**Question.** A front-illuminated pixel has an optical stack of height $h$ = 4 µm, light of vacuum wavelength $\lambda$ = 650 nm, and an aperture whose diameter is a fraction $g$ = 0.6 of the pitch $p$. How does the diffraction-limited minimum pitch respond if I change one of these, with everything else held at its starting value?

- **A.** The stack is thinned to 3 µm.
- **B.** The wavelength is shortened to 450 nm.
- **C.** The aperture fraction is cut to 0.4.
- **D.** The lens diameter shrinks from $p$ to $fp$, with $f$ = 0.8.

**Premises.** I take a uniformly lit circular microlens at normal incidence, scalar paraxial diffraction, and a homogeneous stack of assumed index $n$ = 1.5. The circular aperture lies at depth $h$, and I refocus the lens onto it after each change. "Fits" means that the first dark ring of the Airy pattern lies within the aperture or on its edge.

**The result I need.** For a lens of diameter $D$, the focal-plane field at radius $r$ is proportional to

$$\int_0^1 J_0(vs)\,s\,ds=\frac{J_1(v)}{v},\qquad v=\frac{\pi nDr}{\lambda h}.$$

The first dark ring is at $v=j_{1,1}$, the first positive zero of $J_1$, so the Airy diameter is

$$d=2r=K\frac{\lambda h}{nD},\qquad K=\frac{2j_{1,1}}{\pi}.$$

Here $K$ = 2.44. With $D=p$, the requirement $d\le gp$ gives

$$p\ge p_{\min}=\sqrt{\frac{K\lambda h}{ng}}.$$

**Reasoning first.** Shrinking the pitch hurts twice: the spot grows as $1/p$ and the aperture shrinks as $p$. The ratio $d/(gp)$ therefore varies as $1/p^2$, and any factor gained in spot size or aperture fraction buys only its square root in pitch.

- **A.** At the old pitch the spot shrinks in proportion to $h$. That leaves room, so $p_{\min}$ falls, but by a smaller fraction than the height does.
- **B.** The spot shrinks in proportion to $\lambda$. Again $p_{\min}$ falls, as $\sqrt{\lambda}$.
- **C.** The spot is unchanged at the old pitch, but the aperture is too small for it. The pitch must rise, as $1/\sqrt g$.
- **D.** The narrower lens widens the spot by $1/f$, while the aperture stays at $gp$. The pitch must rise, as $1/\sqrt f$.

**Then the calculation.** For D, I put $D=fp$ into $d\le gp$ and get

$$p_{\min}=\sqrt{\frac{K\lambda h}{nfg}}.$$

The other rows use the formula for $D=p$ with one value replaced.

| Case | $p_{\min}$ (µm) | Change (%) |
|---|---:|---:|
| Start | 2.65 | 0 |
| A: thinner stack | 2.30 | −13.4 |
| B: shorter wavelength | 2.21 | −16.8 |
| C: smaller aperture fraction | 3.25 | 22.5 |
| D: narrower lens | 2.97 | 11.8 |

The signs agree with my predictions: A and B permit a smaller pitch, C and D demand a larger one.

Case C hides a second response. The aperture diameter at minimum pitch is $gp_{\min}\propto\sqrt g$, so it falls from 1.59 to 1.30 µm even though the pixel grows. The spot still fits because the wider lens focuses it more tightly.

Case C's larger pitch and smaller aperture both follow from where the spot curve meets the aperture line, shown here for $D=p$ with $h$ = 4 µm, $\lambda$ = 650 nm and $n$ = 1.5 held fixed. Each crossing marks a minimum pitch, and the spot fits to the right of it. Cutting $g$ from 0.6 to 0.4 moves the crossing down the spot curve, from 2.65 to 3.25 µm in pitch.

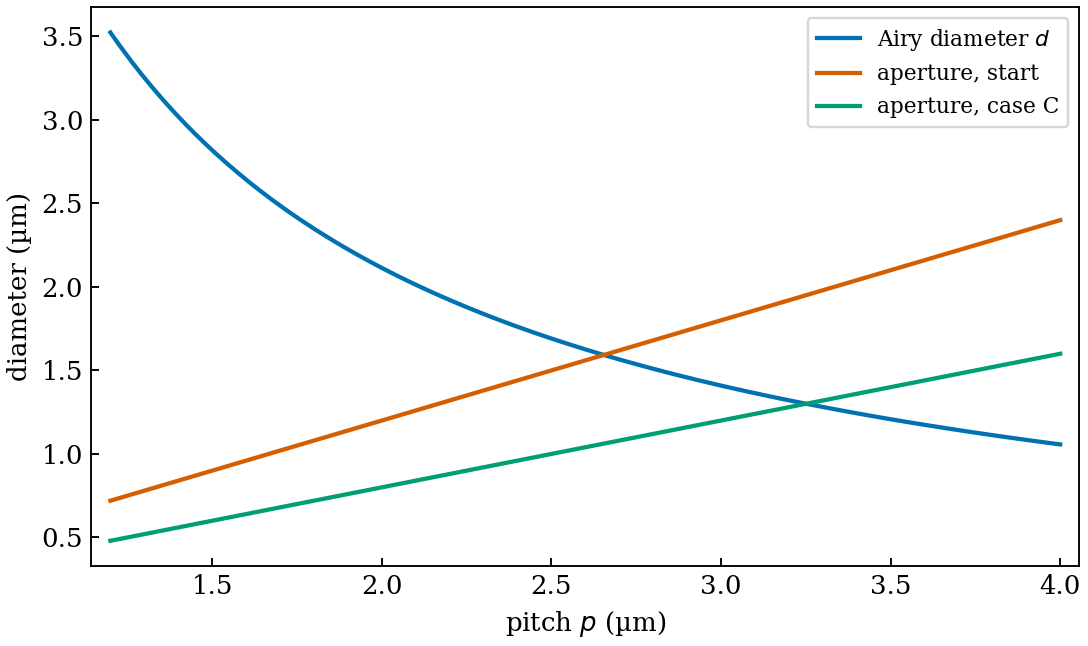

Case A also tells me the price of a smaller pixel through height alone: since $p_{\min}\propto\sqrt h$, halving the minimum pitch requires a stack one quarter as high.